> **Question.** I am inferring the settings of a quantum point contact from the arrival times of single electrons. The data were made for an exercise and rounded as readings would be:
>
> - mean current: 77.8 ± 0.4 pA
> - fraction of waiting times shorter than 200 ps: 5.14 ± 0.05 %
>
> The errors are independent standard deviations, and the time threshold has no error. How do I get the transmission $T$ and the voltage $V$ across the contact, with their uncertainties?

**Model.** Take one spin-resolved channel at zero temperature, with linear dispersion and an energy-independent $T$ across the bias window. Arrivals are detected ideally. Define

$$\tau_V=\frac{h}{eV},\qquad s=\frac{\tau_0}{\tau_V},\qquad k(x)=\frac{\sin\pi x}{\pi x},$$

where $e>0$ and $\tau_0$ is the threshold. With time in units of $\tau_V$, the joint density of $n$ arrivals is $T^n\det[k(x_i-x_j)]$. Inclusion–exclusion gives the probability of an empty window, and stationarity gives the waiting-time density:

$$\Pi=\det(1-TK)_{[0,s]},\qquad W(\tau)=\langle\tau\rangle\frac{d^2\Pi}{d\tau^2},\qquad \langle\tau\rangle=\frac{h}{eVT}=\frac eI .$$

**What the current fixes.** The current gives the product

$$a\equiv Ts=\frac{\tau_0}{\langle\tau\rangle}=\frac{I\tau_0}{e},$$

which is 0.0971 here. It leaves $T$ and $V$ unseparated. A Poisson stream with this current would have a short-wait fraction $1-e^{-a}$, or 9.26 %. The lower observed fraction supplies the second equation.

**Short-wait fraction.** Since $\Pi'(0)=-1/\langle\tau\rangle$, integrating $W$ gives $F=1+\langle\tau\rangle\Pi'(\tau_0)$. To evaluate it, condition on an arrival at time zero. Dividing the joint densities by $T$ and taking a Schur complement leaves $T^n\det[K_0(x_i,x_j)]$, with

$$K_0(x,y)=k(x-y)-k(x)k(y).$$

Hence $F=1-\det(1-TK_0)_{[0,s]}$, or

$$F=Tg_1-T^2g_2+r,$$

$$g_1=\int_0^s[1-k(x)^2]\,dx=s-\frac{\mathrm{Si}(2\pi s)}{\pi}+\frac{\sin^2\pi s}{\pi^2s},$$

$$g_2=\frac12\int_0^s\!\!\int_0^s\left[K_0(x,x)K_0(y,y)-K_0(x,y)^2\right]dx\,dy .$$

Truncated inclusion–exclusion sums alternate as bounds. Together with Fischer's inequality for the positive semidefinite $K_0$, this gives $0\le r\le T^3g_1g_2/3$.

**Inversion.** Drop $r$ and insert $T=a/s$:

$$\frac{g_1(s)}s=\frac{F+T^2g_2}{a}.$$

For a fixed right side there is at most one root, because the left side increases. Its derivative is $[\int_0^s k^2dx-s\,k(s)^2]/s^2$. For $s\le1$ this is positive because $k^2$ decreases. For $s>1$ the integral exceeds its value at $s=1$, 0.451, while $s\,k(s)^2<1/\pi^2$.

1. Without $g_2$, the root is $s=$ 0.95888.
2. Evaluating $T^2g_2$ there and solving again gives $s=$ 0.96128.
3. One more round gives $s=$ 0.96131.

At this solution the bound on $r$ is 2.0 × 10⁻⁴ %, in the same percentage units as $F$, and lies below the data error. The parameters follow from

$$T=\frac as,\qquad V=\frac{hs}{e\tau_0}.$$

The plot below shows $F$ from the full determinant against $V$, with the current held at 77.8 pA and the threshold at 200 ps, so that $T=a/s$ falls as $V$ rises. The curve crosses the observed fraction once, at $V=$ 19.88 µV, and stays below the Poisson value throughout the range shown.

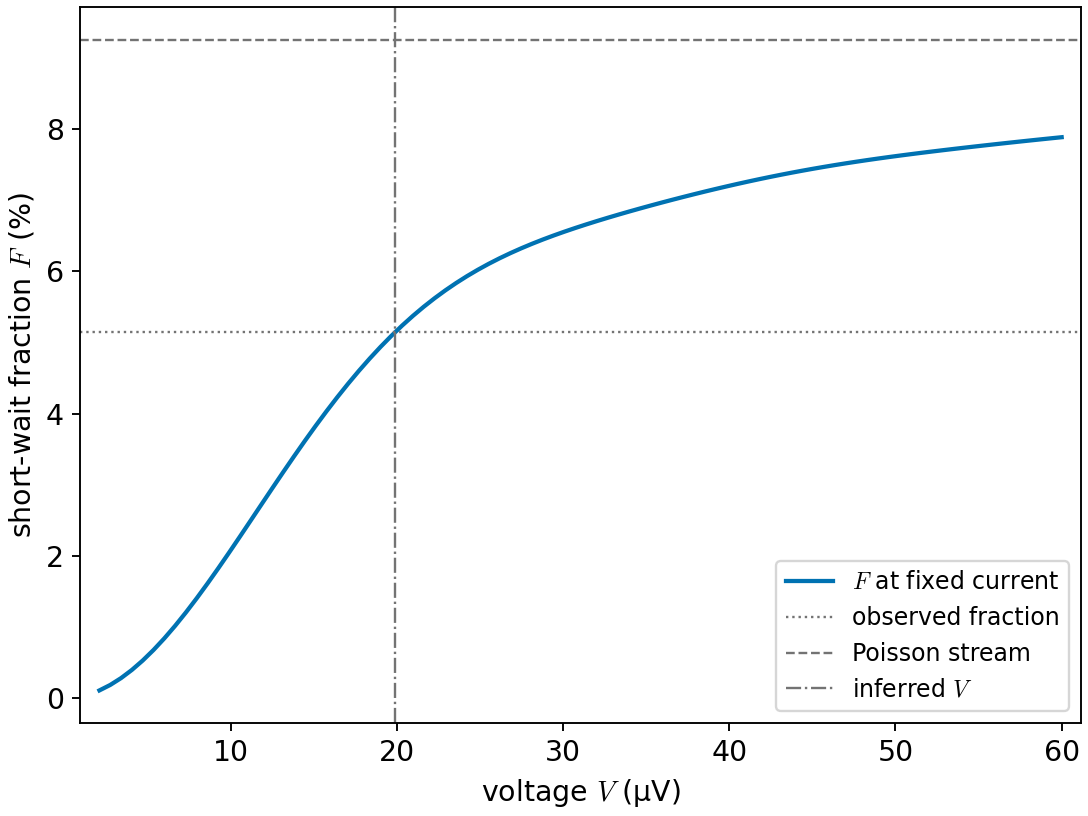

**Error propagation.** Differentiate the leading relation $F=a\,g_1(s)/s$ and define

$$\beta=\frac{d\ln(g_1/s)}{d\ln s}=\frac{s[1-k(s)^2]}{g_1}-1 .$$

This is 0.882; differencing the full determinant numerically at fixed $a$, with $s$ raised and lowered by 1 %, gives 0.874. To first order in the data errors,

$$\frac{\delta V}{V}=\frac1\beta\left(\frac{\delta F}{F}-\frac{\delta I}{I}\right),$$

$$\frac{\delta T}{T}=\left(1+\frac1\beta\right)\frac{\delta I}{I}-\frac1\beta\frac{\delta F}{F}.$$

With $u_I=\sigma_I/I$ and $u_F=\sigma_F/F$, independence gives

$$\left(\frac{\sigma_V}{V}\right)^2=\frac{u_I^2+u_F^2}{\beta^2},$$

$$\left(\frac{\sigma_T}{T}\right)^2=\left(1+\frac1\beta\right)^2u_I^2+\frac{u_F^2}{\beta^2},$$

$$\frac{\mathrm{cov}(T,V)}{TV}=-\frac1\beta\left[\left(1+\frac1\beta\right)u_I^2+\frac{u_F^2}{\beta}\right].$$

**Result.**

| Parameter | Estimate | Standard error |
|---|---:|---:|
| $T$ | 0.1010 | 0.0016 |
| $V$ (µV) | 19.88 | 0.25 |

The correlation coefficient is -0.96. It is negative because the current constrains the product $TV$: an upward error in $V$ is compensated by a downward error in $T$. Quote it with the two standard errors whenever you compute another quantity from the fit.

**Why the short waits separate the parameters.** At short times,

$$W(\tau)\simeq\frac{\pi^2T\tau^2}{3\tau_V^3}.$$

The dip has the time scale $\tau_V$, whereas the mean wait is $\tau_V/T$. At $T=1$, $\Pi$ is the bulk gap probability of the Gaussian unitary ensemble (GUE), so $W$ is the GUE spacing law with mean $\tau_V$. As $T\to0$ at fixed $\tau/\langle\tau\rangle$, the bounds $0\le\mathrm{Tr}K^n\le\mathrm{Tr}K$ give $\Pi\to e^{-\tau/\langle\tau\rangle}$, and the waiting-time distribution becomes exponential. Your fit uses the remaining dip to measure $\tau_V$, and then the current to obtain $T$.